\section*{Critical depth for complete WF$_6$ supply in a contact hole}

\subsection*{1. Statement and conventions}

Cylindrical hole, diameter $d$, depth $L$, open at the mouth. Tungsten grows by
\begin{equation}
\mathrm{WF_6 + 3\,H_2 \rightarrow W + 6\,HF}.
\end{equation}
One W atom is deposited per WF$_6$ molecule consumed. Equal WF$_6$ flux into two surface elements therefore means equal growth speed on them, for a film of uniform density.

Symbols:
\begin{itemize}
\item $z$: depth below the mouth, $0\le z\le L$.
\item $c(z)$: molar concentration of WF$_6$ in the hole; $c_0=c(0)$ is held fixed.
\item $D$: diffusivity of WF$_6$ along the hole, the same at all depths.
\item $J>0$: moles of WF$_6$ consumed per unit area and time, the same on wall and floor.
\end{itemize}

Surface law: an element takes up $J$ where $c>0$. Where $c=0$ it takes up what arrives, at most $J$. The geometry is frozen at the instant considered, and $c$ is the steady profile for that geometry.

Supply is \emph{complete} if the steady profile that belongs to flux $J$ on every element is nowhere negative. Growth is then conformal at that instant. Claim:
\begin{equation}
\boxed{\;c_0\;\ge\;\frac{JL}{D}\left(1+\frac{2L}{d}\right)\;}
\label{eq:crit}
\end{equation}

\subsection*{2. Route A: flux balance and integration}

Take $c$ uniform over each cross-section. Let $N(z)$ be the molar flux down the hole per unit cross-section. All WF$_6$ that passes depth $z$ is consumed below it, on the wall area $\pi d(L-z)$ and on the floor area $\pi d^2/4$:
\begin{equation}
\frac{\pi d^2}{4}\,N(z)=J\left[\pi d\,(L-z)+\frac{\pi d^2}{4}\right].
\end{equation}
Divide by the cross-section:
\begin{equation}
N(z)=J\left[1+\frac{4(L-z)}{d}\right].
\end{equation}
Fick's law $N=-D\,dc/dz$ gives the slope:
\begin{equation}
\frac{dc}{dz}=-\frac{J}{D}\left[1+\frac{4(L-z)}{d}\right].
\label{eq:slope}
\end{equation}
Integrate from the mouth, where $c=c_0$:
\begin{equation}
c(z)=c_0-\frac{J}{D}\left[z+\frac{4}{d}\left(Lz-\frac{z^2}{2}\right)\right].
\label{eq:profile}
\end{equation}

The slope \eqref{eq:slope} is negative at all depths in the hole, so the lowest concentration is at the floor:
\begin{equation}
c(L)=c_0-\frac{JL}{D}-\frac{2JL^2}{Dd}.
\label{eq:floor}
\end{equation}
The profile is nowhere negative if and only if $c(L)\ge0$. This is \eqref{eq:crit}. At equality $c$ vanishes at $z=L$ and is positive above it; the floor still receives $J$, by \eqref{eq:slope}.

Reading of the two terms:
\begin{itemize}
\item Floor: the flux $J$ travels the full length $L$. Drop $JL/D$.
\item Wall: the total wall demand, per unit cross-section, is $4JL/d$. It is spread evenly over depth, so its mean path is $L/2$. Drop $(4JL/d)(L/2)/D=2JL^2/(Dd)$.
\end{itemize}
The wall term is $2L/d$ times the floor term.

\subsection*{3. Route B: residence times of a random walker}

No profile is integrated here. Cut the hole into $n$ cells of length $a=L/n$, numbered $1$ to $n$ from the mouth down. Cell $0$ is the gas at the mouth, with concentration $c_0$. A molecule hops to each neighbouring cell at rate $\Gamma$. From cell $n$ it can hop upward alone. Away from the ends the mean square displacement is $2\Gamma a^2t$; setting this equal to $2Dt$ gives
\begin{equation}
\Gamma=\frac{D}{a^2}.
\end{equation}

\textbf{Demand.} The wall area per unit volume is $4/d$. The floor adds $J/a$ in the last cell. The loss per unit volume and time in cell $j$ is
\begin{equation}
s_j=\frac{4J}{d}+\frac{J}{a}\,\delta_{jn}.
\end{equation}

\textbf{Steady state.} Net arrival by hops equals loss:
\begin{align}
\Gamma(c_{j-1}-c_j)+\Gamma(c_{j+1}-c_j)&=s_j,\qquad 1\le j<n,\label{eq:bal}\\
\Gamma(c_{n-1}-c_n)&=s_n.\label{eq:baln}
\end{align}

\textbf{Test walker.} Start an inert walker in cell $i\ge1$. It hops by the same rules and stops on reaching cell $0$. Record the value $c_X$ of the cell $X$ it occupies. While it sits in cell $j$, the expected rate of change of $c_X$ is the left side of \eqref{eq:bal} or \eqref{eq:baln}, hence $s_j$. The chain is finite, so the mean stopping time is finite. Add up the expected changes until the stop, where $c_X=c_0$:
\begin{equation}
c_0-c_i=\sum_{j=1}^{n}s_j\,t_{ij},
\label{eq:dynkin}
\end{equation}
with $t_{ij}$ the mean total time spent in cell $j$.

\textbf{Residence times.} First let $j\le i$. The walker must pass cell $j$ on its way out.
\begin{itemize}
\item For $j<n$, a visit to $j$ lasts $1/(2\Gamma)$ on average. The next hop goes down, to $j+1$, with probability $1/2$, and the walker then returns to $j$. It goes to $j-1$ with probability $1/2$; from there a fair walk reaches $0$ before $j$ with probability $1/j$. The chance that a visit is the last is $1/(2j)$, so the mean number of visits is $2j$. Total time: $j/\Gamma$.
\item For $j=n$, a visit lasts $1/\Gamma$, and it is the last with probability $1/n$. Total time: $n/\Gamma$, the same formula.
\end{itemize}
Now let $j>i$. The walker reaches $j$ before $0$ with probability $i/j$ and then spends $j/\Gamma$ there. Total time: $i/\Gamma$. Both cases together:
\begin{equation}
t_{ij}=\frac{\min(i,j)}{\Gamma}.
\label{eq:tij}
\end{equation}

\textbf{Sum.} Use
\begin{equation}
\sum_{j=1}^{n}\min(i,j)=\frac{i(i+1)}{2}+i(n-i)=in-\frac{i^2}{2}+\frac{i}{2}.
\end{equation}
Insert $\Gamma=D/a^2$, $z=ia$ and $L=na$ in \eqref{eq:dynkin}:
\begin{equation}
c_0-c_i=\frac{J}{D}\left[z+\frac{4}{d}\left(Lz-\frac{z^2}{2}+\frac{az}{2}\right)\right].
\label{eq:chain}
\end{equation}

\textbf{Lowest cell.} Starting one cell deeper raises no $t_{ij}$ with $j\le i$ and raises each $t_{ij}$ with $j>i$ by $1/\Gamma$. All $s_j$ are positive, so $c_i$ falls with $i$ and is lowest in cell $n$. There $z=L$, and
\begin{equation}
c_0-c_n=\frac{JL}{D}+\frac{2JL^2}{Dd}\left(1+\frac1n\right).
\end{equation}
For $n\to\infty$ the requirement $c_n\ge0$ becomes \eqref{eq:crit}. In the same limit \eqref{eq:chain} reproduces the whole profile \eqref{eq:profile}.

\subsection*{4. What each route assumes}

\textbf{Both routes:}
\begin{itemize}
\item straight cylinder, frozen geometry, steady state;
\item $c_0$ fixed at the mouth, $D$ the same at all depths;
\item $J$ the same on wall and floor and independent of $c$ while $c>0$. Hydrogen supply and temperature enter through $J$, so they must be uniform in the hole;
\item no loss of WF$_6$ in the gas, no net gas flow that carries it.
\end{itemize}

\textbf{Route A in addition:}
\begin{itemize}
\item $c$ is a differentiable function of depth alone;
\item the flux at a given depth is fixed by the slope of $c$ at that depth (Fick's law).
\end{itemize}

\textbf{Route B in addition:}
\begin{itemize}
\item the motion along the hole is a walk without memory, with equal hop rates up and down;
\item hops join neighbouring cells, and the floor reflects the inert walker;
\item the cell length is taken to zero at fixed $D=\Gamma a^2$.
\end{itemize}

Route A needs no picture of molecular motion. Route B needs neither Fick's law nor a derivative of $c$. In Route B the independence of $J$ from $c$ makes the $s_j$ known in advance; otherwise \eqref{eq:dynkin} would contain the unknown $c_j$ on both sides.

\subsection*{5. Critical depth}

Equality in \eqref{eq:crit} is a quadratic in $L$:
\begin{equation}
\frac{2L^2}{d}+L-\frac{Dc_0}{J}=0.
\end{equation}
Its positive root is the critical depth:
\begin{equation}
L^*=\frac d4\left[\sqrt{1+\frac{8Dc_0}{Jd}}-1\right].
\label{eq:Lstar}
\end{equation}
The right side of \eqref{eq:crit} grows with $L$, so supply is complete for $L\le L^*$. A smaller $J$ gives a larger $L^*$.

\textbf{Free-molecular hole.} Let molecules collide with the wall and not with each other, and let the wall scatter them diffusely. Use the long-tube Knudsen diffusivity along the whole hole:
\begin{equation}
D=\frac{d\,\bar v}{3},\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}},
\label{eq:knudsen}
\end{equation}
with $m$ the mass of a WF$_6$ molecule. Then
\begin{equation}
\frac{L^*}{d}=\frac14\left[\sqrt{1+\frac{8\bar v c_0}{3J}}-1\right].
\label{eq:aspect}
\end{equation}
The diameter has dropped out: at given $T$, $c_0$ and $J$ the model sets a critical aspect ratio.

\subsection*{6. Hole fill at 300\,$^\circ$C with reduced flux}

Model hole: $d=$ 200\,nm, $L=$ 2\,$\mu$m. WF$_6$ partial pressure at the mouth: $p=$ 10\,Pa, with $c_0=p/(RT)$ for an ideal gas at the hole temperature. Molecular mass: 297.8\,u.

Reference temperature $T_r$: 400\,$^\circ$C, with an assumed flux $J_r=$ 1.50\,mmol\,m$^{-2}$\,s$^{-1}$. The flux follows an Arrhenius law with an assumed activation energy $E=$ 0.7\,eV:
\begin{equation}
J(T)=J_r\exp\left[-\frac{E}{k_B}\left(\frac1T-\frac1{T_r}\right)\right].
\end{equation}
Let $c_{\min}$ be the right side of \eqref{eq:crit}. The model gives:

\begin{center}
\begin{tabular}{lcc}
\hline
 & 300\,$^\circ$C & 400\,$^\circ$C\\
\hline
$J$ (mmol\,m$^{-2}$\,s$^{-1}$) & 0.183 & 1.50\\
$D$ (cm$^2$\,s$^{-1}$) & 0.135 & 0.146\\
$c_0$ (mmol\,m$^{-3}$) & 2.10 & 1.79\\
$c_{\min}$ (mmol\,m$^{-3}$) & 0.570 & 4.32\\
$L^*$ ($\mu$m) & 3.88 & 1.27\\
\hline
\end{tabular}
\end{center}

At 300\,$^\circ$C, $c_0>c_{\min}$: supply is complete. At 400\,$^\circ$C, $c_0<c_{\min}$: flux $J$ on every element would need a negative concentration, so growth cannot be conformal.

The critical depth $L^*$ falls as the hole gets hotter and crosses the hole depth $L$ between 300 and 400\,$^\circ$C; supply is complete on the cooler side of the crossing. The curve is \eqref{eq:Lstar} as a function of temperature, with $d=$ 200\,nm, $p=$ 10\,Pa, $E=$ 0.7\,eV and the reference flux $J_r$ at 400\,$^\circ$C held fixed, and the horizontal line marks $L=$ 2\,$\mu$m.

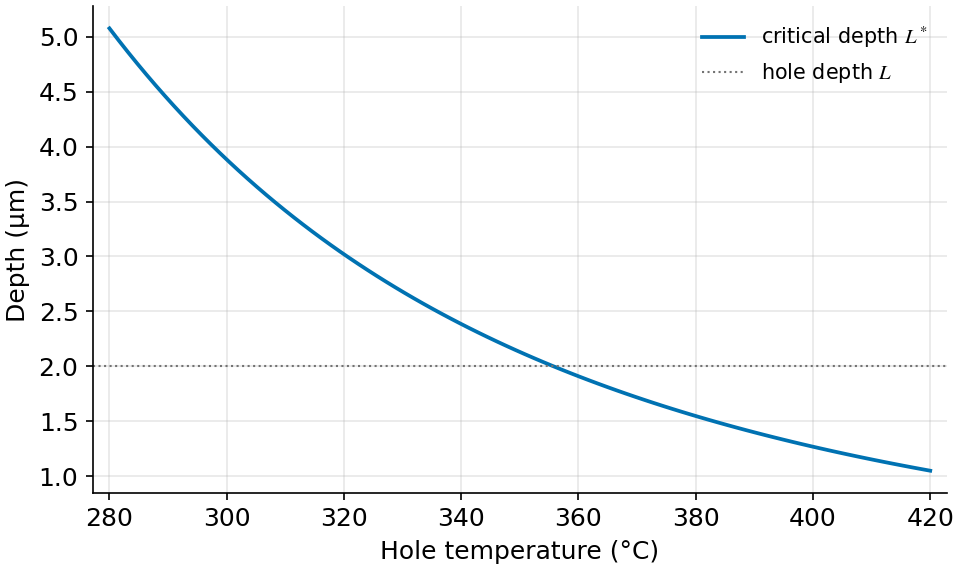

Two factors act in the same direction. Cooling from the reference divides $J$ by 8.21. At fixed $p$, $D\propto T^{1/2}$ and $c_0\propto T^{-1}$, so $Dc_0\propto T^{-1/2}$ rises by the factor 1.08.

\subsection*{7. How long the supply stays complete}

The criterion holds for one instant. Let a conformal film of thickness $h$ have grown. The diameter is $d-2h$. Floor and mouth have both risen by $h$, if the field surface grows at the same speed and rounding of the rim is left out; the depth is still $L$. Keep $T$, $c_0$ and $J$ fixed. By \eqref{eq:aspect} the critical aspect ratio stays at $L^*/d$, with $L^*$ and $d$ the initial values. It is reached when
\begin{equation}
\frac{L}{d-2h}=\frac{L^*}{d}
\quad\Longrightarrow\quad
h^*=\frac d2\left(1-\frac{L}{L^*}\right).
\label{eq:hstar}
\end{equation}
A conformal film would close the hole at $h=d/2$. Since $h^*<d/2$ for every $L>0$, complete supply ends before closure in this model.

For the hole at 300\,$^\circ$C, $h^*=$ 48.5\,nm, against 100\,nm for closure. To keep supply complete up to a chosen $h<d/2$, the initial critical depth must satisfy
\begin{equation}
L^*\ge\frac{L}{1-2h/d}.
\end{equation}